# Surface energies of an MgO smoke cube from its shape and its Gibbs–Thomson shift

The equilibrium shape of a centrosymmetric crystal fixes the ratios of the surface free energies of the facets present on it, and the excess chemical potential of a small crystal fixes their scale. Both statements follow from one relation between the facet distances and the chemical potential. We derive that relation, invert it for a series of cubes with truncated edges, and follow the errors of the data into the inferred energies.

## Model and data

The model crystal is an MgO smoke particle in the rock-salt structure (structure as compiled by Miglio 2020), with four formula units in a cubic cell. The cell edge is an assumed parameter, $a$ = 0.42 nm, so the volume per formula unit is $\Omega=a^3/4$ = 0.0185 nm³. Chemical potentials are counted per formula unit. The inferred energies belong to this model, which rests on five premises.

1. The crystal is incompressible. Its volume is $V=N\Omega$, and the number $N$ of formula units is treated as continuous.
2. It is a convex polyhedron with facets from the families {100}, {110} and {111}. The facets of one family share a surface free energy $\gamma_i>0$ per unit area, independent of crystal size. Edges and corners carry no energy.
3. Each facet is clean and has a stoichiometric termination, so that $\gamma_i$ does not depend on the composition of the gas.
4. Each crystal has the shape of least free energy for its volume.
5. The surrounding gas is ideal. The temperature, the total pressure and the oxygen pressure are the same for all crystals.

The following data are made for the exercise. Five crystals are observed at $T$ = 1500 K. Viewed along a cube axis, each has the outline of a square with its corners cut off by {110} facets. The width $D$ is the distance between opposite {100} faces, and the chamfer width $w$ is the length of a short side of this outline. The signal $S$ is proportional, with an unknown gain, to the magnesium pressure at which the crystal neither grows nor shrinks.

| Crystal $j$ | $D_j$ (nm) | $w_j$ (nm) | $S_j$ (arbitrary units) |
|---|---|---|---|
| 1 | 12.1 | 1.2 | 143 |
| 2 | 16.3 | 1.2 | 129 |
| 3 | 23.8 | 2.2 | 121 |
| 4 | 40.2 | 3.3 | 110 |
| 5 | 79.6 | 6.8 | 106 |

The {100} faces are squares. On the largest crystal no {111} corner facet is detected, and one with a side longer than $b_{\max}$ = 1 nm would have been.

The individual readings have independent Gaussian errors with standard deviations $\sigma_D$ = 0.2 nm, $\sigma_w$ = 0.2 nm and, for $\ln S$, $\sigma_\eta$ = 0.01. Four further errors are independent of these and of each other, but common to all five crystals:

- the magnification has a relative standard error $\sigma_M$ = 0.02;
- all facets may appear displaced outward by the same distance $t$, of zero mean and standard deviation $\sigma_t$ = 0.1 nm;
- the temperature reading has a standard error $\sigma_T$ = 10 K;
- the volume $\Omega$ has an assumed relative standard error $\sigma_{\ln\Omega}$ = 0.01.

**Problem.** Infer $\gamma_{100}$ and $\gamma_{110}$, state what the data imply for $\gamma_{111}$, and find the errors of these results.

## The Wulff theorem and its constant

Let facet $i$ have the outward unit normal $\mathbf n_i$ and the area $A_i$. With $\mu_\infty$ the chemical potential of the bulk solid, the Gibbs energy of the crystal is

$$G=N\mu_\infty+F,\qquad F=\sum_i\gamma_iA_i .$$

At fixed volume the first term is fixed, so the equilibrium shape minimises $F$. If $h_i$ is the distance of facet $i$ from an interior point, dividing the polyhedron into pyramids with their apex at that point gives

$$V=\frac13\sum_i h_iA_i . \tag{1}$$

Define the Wulff body $W$ as the set of points $\mathbf r$ with $\mathbf n_i\cdot\mathbf r\le \ell\gamma_i$ for all $i$, where the constant $\ell>0$ is chosen to give it the volume $V$. The origin of this construction is the Wulff point. A facet of $W$ with nonzero area lies at $h_i=\ell\gamma_i$, and the others contribute nothing to either sum, so Eq. (1) gives $F_W=3V/\ell$.

To show that $W$ is the minimum, we use Minkowski's first inequality for convex bodies with interior points. For a convex polyhedron $K$ with facet areas $A_i$ it reads

$$\frac13\sum_i A_i\,H_W(\mathbf n_i)\ \ge\ V_K^{2/3}\,V_W^{1/3},$$

where $H_W(\mathbf n)$ is the largest value of $\mathbf n\cdot\mathbf r$ on $W$. Equality requires that $K$ be a scaled and translated copy of $W$. By construction $H_W(\mathbf n_i)\le\ell\gamma_i$. For any competing polyhedron with $V_K=V_W=V$ we therefore have

$$F_K\ \ge\ \frac1\ell\sum_iA_i\,H_W(\mathbf n_i)\ \ge\ \frac{3V}{\ell}=F_W . \tag{2}$$

The Wulff body thus minimises $F$, and it is the unique minimiser up to translation.

The constant $\ell$ is found by letting the crystal grow. Wulff bodies of different volume are similar, with $V\propto\ell^3$, so $F_W=3V/\ell$ is proportional to $V^{2/3}$. The excess chemical potential $\Delta\mu=\partial G/\partial N-\mu_\infty$ along this family of shapes is

$$\Delta\mu=\Omega\,\frac{dF_W}{dV}=\frac{2\Omega F_W}{3V}=\frac{2\Omega}{\ell}.$$

Eliminating $\ell$ with $h_i=\ell\gamma_i$ gives the Wulff theorem with its Gibbs–Thomson constant:

$$\boxed{\ \frac{\gamma_i}{h_i}=\frac{\Delta\mu}{2\Omega}\quad\text{for every facet present}\ } \tag{3}$$

A family is absent when its planes, placed at $2\Omega\gamma_i/\Delta\mu$ from the Wulff point, do not cut the body bounded by the other families. A facet that is present thus supplies an equation for its surface energy, and one that is absent supplies an inequality.

## From surface energies to observables

### Shape

Opposite facets have equal energies, so $W$ is centrosymmetric and the Wulff point is its centre. Hence $h\equiv h_{100}=D/2$. Define

$$\rho=\frac{\gamma_{110}}{\gamma_{100}}=\frac{h_{110}}{h},\qquad s=\sqrt2\,\rho-1 .$$

In coordinates along the cube axes, the {100} planes impose $|x|,|y|,|z|\le h$. The {110} planes impose $|x|+|y|\le\sqrt2\,h_{110}=(1+s)h$ and the two conditions obtained by permuting the coordinates. Both families are present for $0<s<1$, that is, for $1/\sqrt2<\rho<\sqrt2$. Each {100} face is then a square of side $2sh$.

In the view along $z$, a chamfer runs from $(x,y)=(h,sh)$ to $(sh,h)$. Its width is

$$w=\sqrt2\,(1-s)h=2\sqrt2\,h_{100}-2h_{110}. \tag{4}$$

Division by $D=2h$ gives the first forward relation,

$$w=qD,\qquad q=\sqrt2-\rho . \tag{5}$$

Three chamfers meet at each of eight vertices, one of which is $\tfrac12(1+s)h\,(1,1,1)$. Each chamfer is a hexagon of width $w$, with two parallel sides of length $2sh$ and a length $(1+s)h$ from tip to tip. Summing over the six squares and the twelve hexagons, and using Eq. (1), we obtain

$$A_{100}=24s^2h^2,\qquad A_{110}=6\sqrt2\,(1-s)(1+3s)h^2,$$

$$V=(2+6s+6s^2-6s^3)\,h^3. \tag{6}$$

The threefold vertex is the point of this body farthest along $[111]$. It lies at a distance $\tfrac{\sqrt3}{2}(1+s)h=\sqrt{3/2}\,h_{110}$ from the centre, and its three edges leave it along $(1,-1,-1)$ and the permutations of this vector. The points displaced from the vertex by $\tau(1,-1,-1)$ and its permutations lie at a depth $\tau/\sqrt3$ along $[111]$ and form a triangle of side $b=2\sqrt2\,\tau$. A {111} plane that cuts the vertex therefore makes a triangle whose side obeys

$$h_{111}=\sqrt{\tfrac32}\;h_{110}-\frac{b}{2\sqrt6},\qquad 0\le b\le w . \tag{7}$$

At $b=w$ the triangle reaches the corners of the {100} faces. Since these faces are squares in the data, any undetected triangle lies within the range of Eq. (7), and it changes neither $D$ nor $w$.

### Pressure

Equilibrium of the reaction $\mathrm{MgO(s)}\rightleftharpoons\mathrm{Mg(g)}+\tfrac12\mathrm{O_2(g)}$ requires $\mu_\infty+\Delta\mu=\mu_{\mathrm{Mg}}+\tfrac12\mu_{\mathrm{O_2}}$. The oxygen term is fixed by premise 5, and $\mu_{\mathrm{Mg}}$ equals $k_BT\ln p$ plus a constant, where $p$ is the magnesium pressure. If $p_\infty$ is its value over the bulk solid, then $\Delta\mu=k_BT\ln(p/p_\infty)$.

Equation (3) applied to the cube faces gives $\Delta\mu=4\Omega\gamma_{100}/D$. With $\eta=\ln S$ and $\xi=1/D$, the second forward relation is a straight line:

$$\eta=\eta_\infty+\lambda\xi,\qquad \lambda=\frac{4\Omega\gamma_{100}}{k_BT}. \tag{8}$$

The intercept $\eta_\infty$ absorbs both $p_\infty$ and the unknown gain. Multiplying all surface energies by a common factor leaves Eq. (5) unchanged, so the shapes cannot determine their scale. Equation (8) does not contain $\gamma_{110}$, so the signals as a function of $D$ cannot determine the ratio. Together the two relations determine both energies.

## Inversion

### The ratio of the energies

Write $\delta$ for a measured value minus the true value. The measured lengths satisfy $w_j=qD_j+(\delta w_j-q\,\delta D_j)$. For the independent reading errors, the bracket has the same variance $\sigma_w^2+q^2\sigma_D^2$ for all crystals. We therefore fit a line through the origin with equal weights:

$$q=\frac1B\sum_jD_jw_j,\qquad B=\sum_jD_j^2 . \tag{9}$$

The data give $B$ = 8931 nm² and $q$ = 0.0851. Hence $\rho$ = 1.3291 and $s$ = 0.880, which lies in the range where both families are present.

### The scale of the energies

An error in a width shifts the abscissa by $\delta\xi_j=-\xi_j^2\,\delta D_j$. To first order in the errors, the measured points then satisfy

$$\eta_j=\eta_\infty+\lambda\xi_j+\varepsilon_j,\qquad \varepsilon_j=\delta\eta_j+\lambda\xi_j^2\,\delta D_j . \tag{10}$$

We weight each point by the inverse of the variance that the reading errors give to $\varepsilon_j$:

$$u_j=\frac{1}{\sigma_\eta^2+\lambda^2\xi_j^4\sigma_D^2}.$$

These variances are evaluated with the slope through the two end points, $\lambda_0=(\eta_1-\eta_5)/(\xi_1-\xi_5)$ = 4.27 nm. Let $\bar\xi$ and $\bar\eta$ be the means formed with the weights $u_j$. Minimising $\sum_ju_j(\eta_j-\eta_\infty-\lambda\xi_j)^2$ gives $\eta_\infty=\bar\eta-\lambda\bar\xi$ and

$$\lambda=\sum_jc_j\eta_j,\qquad c_j=\frac{u_j(\xi_j-\bar\xi)}{Q},\qquad Q=\sum_ju_j(\xi_j-\bar\xi)^2 . \tag{11}$$

The definition of $\bar\xi$ implies three identities that we use below:

$$\sum_jc_j=0,\qquad\sum_jc_j\xi_j=1,\qquad\sum_j\frac{c_j^2}{u_j}=\frac1Q . \tag{12}$$

The fit yields $\lambda$ = 4.29 nm and a bulk signal $e^{\eta_\infty}$ = 99.9. The surface energies follow from

$$\gamma_{100}=\frac{k_BT\lambda}{4\Omega},\qquad\gamma_{110}=\rho\,\gamma_{100}. \tag{13}$$

Their values are $\gamma_{100}$ = 1.200 J/m² and $\gamma_{110}$ = 1.595 J/m².

### Consistency with the theorem

The table lists for each crystal the fitted excess chemical potential $\Delta\mu=k_BT\lambda/D$ and the constant of Eq. (3), which is shared by its {100} and {110} facets. The last two columns are the residuals of the two fits, divided by $u_j^{-1/2}$ and by $(\sigma_w^2+q^2\sigma_D^2)^{1/2}$ respectively.

| $j$ | $c_j$ (nm) | $\Delta\mu$ (meV) | $\gamma_i/h_i$ (MPa) | Residual of $\eta$ | Residual of $w$ |
|---|---|---|---|---|---|
| 1 | 11.03 | 45.9 | 198.4 | 0.30 | 0.85 |
| 2 | 6.33 | 34.1 | 147.3 | -0.77 | -0.94 |
| 3 | -0.10 | 23.3 | 100.9 | 1.07 | 0.86 |
| 4 | -6.36 | 13.8 | 59.7 | -1.08 | -0.61 |
| 5 | -10.89 | 7.0 | 30.2 | 0.50 | 0.11 |

For a linear fit with independent Gaussian errors and $\nu$ degrees of freedom, the sum $\chi^2$ of the squared scaled residuals has mean $\nu$ and standard deviation $\sqrt{2\nu}$. The signals give $\chi^2$ = 3.3 with $\nu=3$, and the chamfers give $\chi^2$ = 2.7 with $\nu=4$. Both lie within one standard deviation of the mean. The data are thus consistent with the two predictions of Eq. (3): a shape independent of size, and an excess chemical potential inversely proportional to size.

For $b=0$, Eq. (6) assigns 83 % of the surface to the {100} faces, so they dominate the shape. The same equation gives the radius $R=(3V/4\pi)^{1/3}$ of the sphere of equal volume. Written with this radius, Eq. (3) becomes $\Delta\mu=2\Omega\,(\gamma_{100}R/h)/R$. A fit against $1/R$ would therefore return $\gamma_{100}R/h=F/4\pi R^2$, which is 1.23 times $\gamma_{100}$.

## Propagation of the errors

All errors are propagated to first order, with the coefficients evaluated at the fitted values. Inserting Eq. (10) into Eq. (11) and using the first two identities (12) gives the error of the slope. Equation (9), with $\delta\rho=-\delta q$, gives that of the ratio:

$$\delta\lambda=\sum_jc_j\left(\delta\eta_j+\lambda\xi_j^2\,\delta D_j\right),\qquad
\delta\rho=-\frac1B\sum_jD_j\left(\delta w_j-q\,\delta D_j\right). \tag{14}$$

With $L$ denoting the relative error $\delta\gamma_{100}/\gamma_{100}$, Eq. (13) gives

$$L=\frac{\delta\lambda}{\lambda}+\frac{\delta T}{T}-\frac{\delta\Omega}{\Omega}. \tag{15}$$

### Independent readings

Squaring and averaging Eq. (14) over the reading errors, with the third identity (12), we find

$$\operatorname{var}\lambda=\frac1Q,\qquad\operatorname{var}\rho=\frac{\sigma_w^2+q^2\sigma_D^2}{B}.$$

The widths enter both fits, so the two results are correlated. Since $\xi_j^2D_j=\xi_j$, the second identity (12) reduces the covariance to

$$\operatorname{cov}(\lambda,\rho)=\frac{\lambda q\,\sigma_D^2}{B}\sum_jc_j\xi_j=\frac{\lambda q\,\sigma_D^2}{B}.$$

The largest crystal supplies 71 % of $B$ and so carries most of the weight in the ratio. The standard error of the slope, $Q^{-1/2}$, depends on the spread of $1/D$: it is 0.19 nm with all five crystals and rises to 0.48 nm if the two smallest are left out.

How tightly do the five signals fix the slope, and with it $\gamma_{100}$? The plot shows $\eta=\ln S$ against $\xi=1/D$ at $T$ = 1500 K, with the fitted line of Eq. (8), of slope $\lambda$ = 4.29 nm, and two lines through $(\bar\xi,\bar\eta)$ whose slopes differ from it by one standard error of the readings, ±0.19 nm. The lines cross close to crystal 3, which therefore hardly affects the slope, and fan out toward the smallest and the largest crystal, which constrain it most.

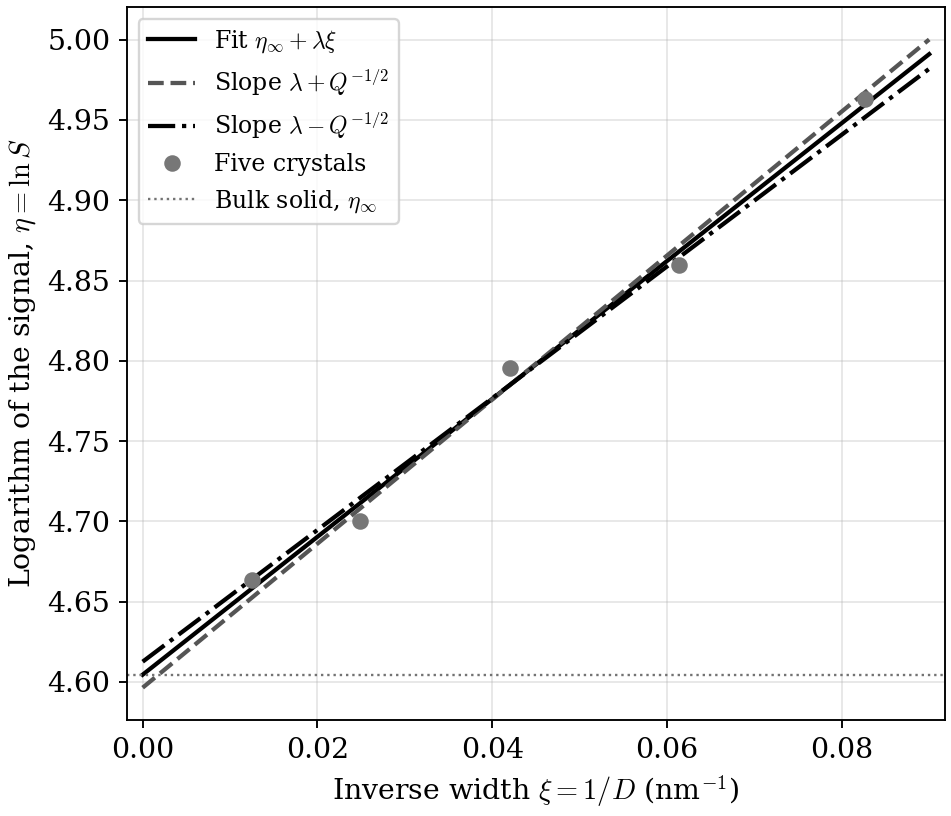

### Common errors

A change of gain adds the same constant to each $\eta_j$ and drops out because $\sum_jc_j=0$.

A relative error $M$ of the magnification gives $\delta D_j=MD_j$ and $\delta w_j=Mw_j$. Equation (14) then yields $\delta\lambda/\lambda=M$ and, with $w_j=qD_j$, $\delta\rho=0$. The magnification changes the scale of the energies and leaves their ratio unchanged.

An outward displacement $t$ of all facets gives $\delta D_j=2t$ and, by Eq. (4), $\delta w_j=2(\sqrt2-1)t$. Then $\delta w_j-q\,\delta D_j=2(\rho-1)t$, and Eq. (14) becomes

$$\frac{\delta\lambda}{\lambda}=K_\lambda t,\qquad K_\lambda=2\sum_jc_j\xi_j^2,$$

$$\delta\rho=-K_\rho t,\qquad K_\rho=\frac{2(\rho-1)}{B}\sum_jD_j .$$

Here $K_\lambda$ = 0.187 nm⁻¹ and $K_\rho$ = 0.0127 nm⁻¹. Both are positive, so an outward displacement raises the inferred $\gamma_{100}$ and lowers the inferred ratio.

### Error budget

Adding the independent sources gives the total variances of $L$ and $\rho$ and their covariance $C$:

$$\sigma_L^2=\frac{1}{\lambda^2Q}+\sigma_M^2+K_\lambda^2\sigma_t^2+\frac{\sigma_T^2}{T^2}+\sigma_{\ln\Omega}^2,$$

$$\sigma_\rho^2=\frac{\sigma_w^2+q^2\sigma_D^2}{B}+K_\rho^2\sigma_t^2,\qquad
C=\frac{q\,\sigma_D^2}{B}-K_\lambda K_\rho\,\sigma_t^2 . \tag{16}$$

| Source | Relative error of $\gamma_{100}$ (%) | Error of $\rho$ |
|---|---|---|
| Independent readings | 4.5 | 0.0021 |
| Magnification | 2.0 | 0 |
| Facet displacement | 1.9 | 0.0013 |
| Temperature | 0.7 | 0 |
| Volume per formula unit | 1.0 | 0 |
| Total, in quadrature | 5.4 | 0.0025 |

The covariance is $C$ = −2.3 × 10⁻⁵. The independent readings account for more than half of the variance of $\gamma_{100}$. Averaging repeated readings reduces this part, but leaves the common errors, which together amount to 3.0 %. The relative error of $\rho$ is 0.19 %, less than a tenth of that of $\gamma_{100}$.

## The inferred energies

Each energy of interest has the form $g=\gamma_{100}(\alpha\rho+\beta)$ with fixed coefficients $\alpha$ and $\beta$. Its error is $\delta g=gL+\alpha\gamma_{100}\,\delta\rho$, so

$$\sigma_g^2=g^2\sigma_L^2+\alpha^2\gamma_{100}^2\,\sigma_\rho^2+2\alpha g\,\gamma_{100}\,C . \tag{17}$$

The choices $(\alpha,\beta)=(0,1)$ and $(1,0)$ give the energies of the two families that are present:

- $\gamma_{100}$ = (1.200 ± 0.064) J/m²,
- $\gamma_{110}$ = (1.595 ± 0.085) J/m².

Their covariance is $\gamma_{100}^2(\rho\,\sigma_L^2+C)$, which corresponds to a correlation coefficient of 0.9994.

This correlation decides how well the stability of the chamfer is known. A staircase of {100} faces with mean orientation (110) has $\sqrt2$ times the area of the flat plane. Per unit area, the flat facet therefore saves the free energy

$$m=\sqrt2\,\gamma_{100}-\gamma_{110}=q\,\gamma_{100}.$$

Equation (17) with $(\alpha,\beta)=(-1,\sqrt2)$ gives $m$ = (0.102 ± 0.007) J/m², which is positive by more than ten standard errors. Combining the errors of $\gamma_{100}$ and $\gamma_{110}$ as if they were independent would give an error of 0.125 J/m², larger than $m$ itself.

For the {111} family, Eq. (7) and the condition $b\le b_{\max}$ on the largest crystal bound the distance $h_{111}=\ell\gamma_{111}$ of the planes from below. Dividing by $h=D_5/2=\ell\gamma_{100}$ gives

$$\gamma_{111}\ \ge\ \gamma_{100}\left(\sqrt{\tfrac32}\,\rho-\frac{b_{\max}}{\sqrt6\,D_5}\right). \tag{18}$$

With $b_{\max}/D_5$ treated as a fixed threshold, the bracket equals 1.623, and Eq. (17) puts the lower bound at (1.948 ± 0.104) J/m². Any value of $\gamma_{111}$ above the bound predicts the same widths, chamfers and signals, so these data set no upper limit on it.